\section*{Onset of hole injection in a merged p-i-n Schottky cell}

\subsection*{Problem}

A model silicon diode at 300 K has long p-type stripes and Schottky windows that alternate along the surface of an n-type drift layer. One anode metal covers both. The pitch is $p=15\ \mu\mathrm{m}$ and each window has width $s=6\ \mu\mathrm{m}$. The layer is sized for $V_R=600\ \mathrm{V}$: its thickness $d$ equals the depletion width of a plane, abrupt, one-sided junction with $V_R$ as the total potential across the depleted layer.

The remaining data are:
\begin{itemize}
\item assumed donor density, fully ionised: $N=3 \times 10^{14}\ \mathrm{cm^{-3}}$;
\item assumed electron mobility: $\mu=1400\ \mathrm{cm^2/(V\,s)}$;
\item assumed junction turn-on voltage: $V_{pn}=0.7\ \mathrm{V}$;
\item assumed voltage across the Schottky barrier at onset, equal at all points of the window: $V_s=0.3\ \mathrm{V}$;
\item static dielectric constant of silicon: $\varepsilon_r=11.7$ (compiled value, Ioffe Institute, 300 K).
\end{itemize}

Find (a) the cell-averaged current density $J_{\mathrm{on}}$ at which the centre of a p stripe reaches $V_{pn}$, and (b) the anode voltage at that point.

\textbf{Model.} The stripes have zero depth, and depletion layers are neglected in forward bias. The drift layer is ohmic, with uniform resistivity $\rho$. A junction carries no current until its local forward voltage reaches $V_{pn}$. The cathode contact is an equipotential at zero voltage.

\subsection*{Step 1: turn the layer data into $\rho$ and $d$}

Electrons carry the current before onset, so
\begin{equation}
\rho=\frac{1}{q\mu N}=14.9\ \Omega\,\mathrm{cm}.
\end{equation}
In the reverse-biased layer the field falls linearly from $qNd/(\varepsilon_r\varepsilon_0)$ to zero over the distance $d$. The area under this line is $V_R$, hence
\begin{equation}
d=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_R}{qN}}=50.9\ \mu\mathrm{m}.
\end{equation}

\subsection*{Step 2: find what drives the junction}

Let $x=0$ be the centre of a window, and let $y$ point from the surface into the silicon. Let $\phi(x,y)$ be the voltage of the n-type silicon and $V_A$ that of the anode. The silicon just below a window is at $V_A-V_s$. Write
\begin{equation}
\phi=V_A-V_s-C\,u(x,y),
\end{equation}
with $u=0$ on the window and a constant $C>0$ in volts.

\textbf{Pause.} The p stripe is at $V_A$. Predict its local forward voltage before you read on.

It is the anode voltage minus the voltage of the adjacent silicon:
\begin{equation}
V_j(x)=V_A-\phi(x,0)=V_s+C\,u(x,0).
\end{equation}
The ohmic drop from the window to the silicon under the stripe therefore adds to $V_s$.

\subsection*{Step 3: solve for the current flow}

Charge conservation and Ohm's law give $\nabla^2u=0$. No current crosses the stripe surface, $s/2<x<p/2$. By symmetry none crosses the planes $x=0$ and $x=p/2$.

\textbf{Pause.} Half a cell is a half-strip with one corner at the window centre. Which elementary function turns such a half-strip into a quadrant?

The sine does. Set
\begin{equation}
\sin\frac{\pi(x+iy)}{p}=k\,\sin(v+iu),\qquad k=\sin\theta,\qquad \theta=\frac{\pi s}{2p}.
\end{equation}
Both sides run over the first quadrant when $0<x<p/2$, $y>0$ and $0<v<\pi/2$, $u>0$. Thus $v+iu$ is an analytic function of $x+iy$, and $u$ is harmonic. The boundaries fit as well:
\begin{itemize}
\item on the window, $\sin(\pi x/p)<k$, so $u=0$;
\item on the stripe and on $x=p/2$, the left side is real and at least $k$, so $v=\pi/2$;
\item on $x=0$ the left side is imaginary, so $v=0$.
\end{itemize}
Where $v$ is constant along a boundary, the Cauchy--Riemann equations make the normal derivative of $u$ zero, as required.

\textbf{Pause.} The constant $C$ is still open. Which known quantity fixes it?

The current does. The downward density is $(C/\rho)\,\partial u/\partial y$, and $\partial u/\partial y=\partial v/\partial x$. Half a window feeds half a cell, so per unit stripe length
\begin{equation}
\frac{Jp}{2}=\frac{C}{\rho}\int_0^{s/2}\frac{\partial v}{\partial x}\,dx=\frac{C}{\rho}\,\frac{\pi}{2}
\quad\Longrightarrow\quad C=\frac{\rho Jp}{\pi}.
\end{equation}

\subsection*{Step 4: locate the onset}

On the stripe, $v=\pi/2$ turns the map into
\begin{equation}
\cosh u(x,0)=\frac{\sin(\pi x/p)}{\sin\theta},\qquad \frac{s}{2}\le x\le\frac{p}{2}.
\end{equation}

\textbf{Pause.} Where does the junction turn on first?

The right side rises up to $x=p/2$, so the stripe centre has the largest forward voltage. There
\begin{equation}
u_m=\operatorname{arcosh}\frac{1}{\sin\theta}=\ln\frac{1+\cos\theta}{\sin\theta}=\ln\cot\frac{\theta}{2}.
\end{equation}
Setting $V_s+Cu_m=V_{pn}$ gives, for $V_{pn}>V_s$ and $s<p$,
\begin{equation}
J_{\mathrm{on}}=\frac{\pi\,(V_{pn}-V_s)}{\rho\,p\,\ln\cot\dfrac{\pi s}{4p}}.
\end{equation}

\subsection*{Step 5: insert the numbers}

The logarithm is 1.12, and $\rho p=0.0223\ \Omega\,\mathrm{cm^2}$. Therefore
\begin{equation}
J_{\mathrm{on}}=\frac{\pi\,(0.7-0.3)\ \mathrm{V}}{(0.0223\ \Omega\,\mathrm{cm^2})(1.12)}
=50.1\ \mathrm{A/cm^2}.
\end{equation}
This answers (a) for the model cell.

\subsection*{Step 6: find the anode voltage}

\textbf{Pause.} You know $u$ everywhere. What must you evaluate to reach the cathode?

Follow the line $x=0$ down to $y=d$. With $v=0$ the map reads $\sinh(\pi y/p)=k\sinh u$, so the cathode lies at
\begin{equation}
u_c=\operatorname{arsinh}\frac{\sinh(\pi d/p)}{\sin\theta}=11.2.
\end{equation}
The model contact follows this equipotential. Below the stripe centre its depth $d'$ obeys $\cosh(\pi d'/p)=k\cosh u_c$, which gives
\begin{equation}
\sinh^2\frac{\pi d'}{p}=\sinh^2\frac{\pi d}{p}-\cos^2\theta.
\end{equation}
The depths $d$ and $d'$ differ by less than one millionth of $d$.

At onset $C=(V_{pn}-V_s)/u_m=0.356\ \mathrm{V}$. Since $\phi=0$ at the cathode,
\begin{equation}
V_A=V_s+C\,u_c=0.3\ \mathrm{V}+(0.356\ \mathrm{V})(11.2)=4.28\ \mathrm{V}.
\end{equation}
This answers (b).

\subsection*{Test your understanding}

\textbf{Pause.} Halve the window width at fixed pitch, and keep $\rho$, $V_{pn}$ and $V_s$. Does $J_{\mathrm{on}}$ rise or fall, and does it change by a factor of two?

A narrower window raises $\cot[\pi s/(4p)]$ and hence the voltage produced per unit of current. The onset falls to $30.6\ \mathrm{A/cm^2}$, which is more than half of the first value because the logarithm grows from 1.12 to 1.84, less than a doubling.

The onset current density $J_{\mathrm{on}}$ is plotted against the window width $s$, with $p=15\ \mu\mathrm{m}$, $\rho=14.9\ \Omega\,\mathrm{cm}$, $V_{pn}=0.7\ \mathrm{V}$ and $V_s=0.3\ \mathrm{V}$ held fixed. It rises throughout the plotted range, most steeply for the widest windows. The vertical lines mark the original window and the halved one.

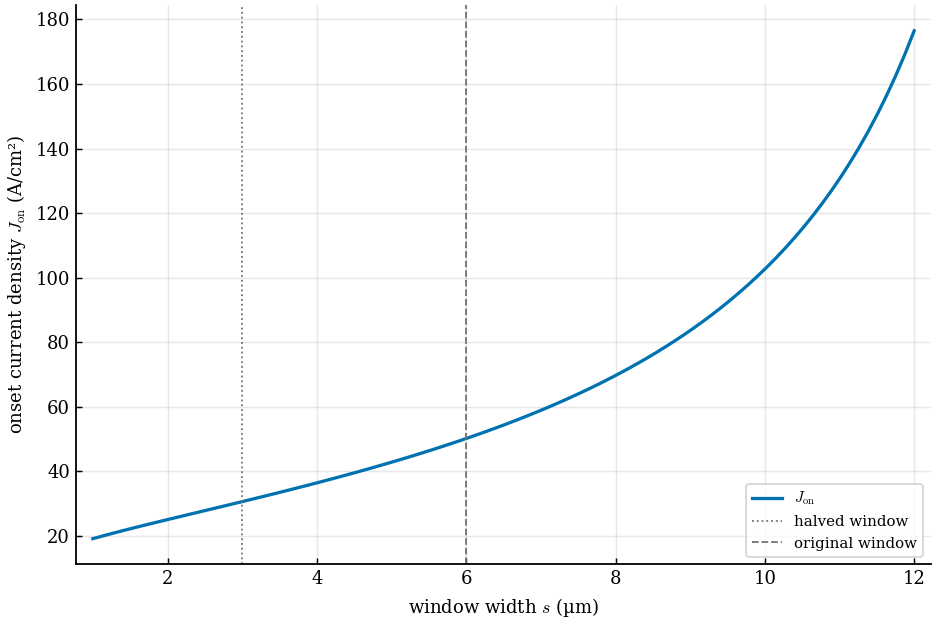

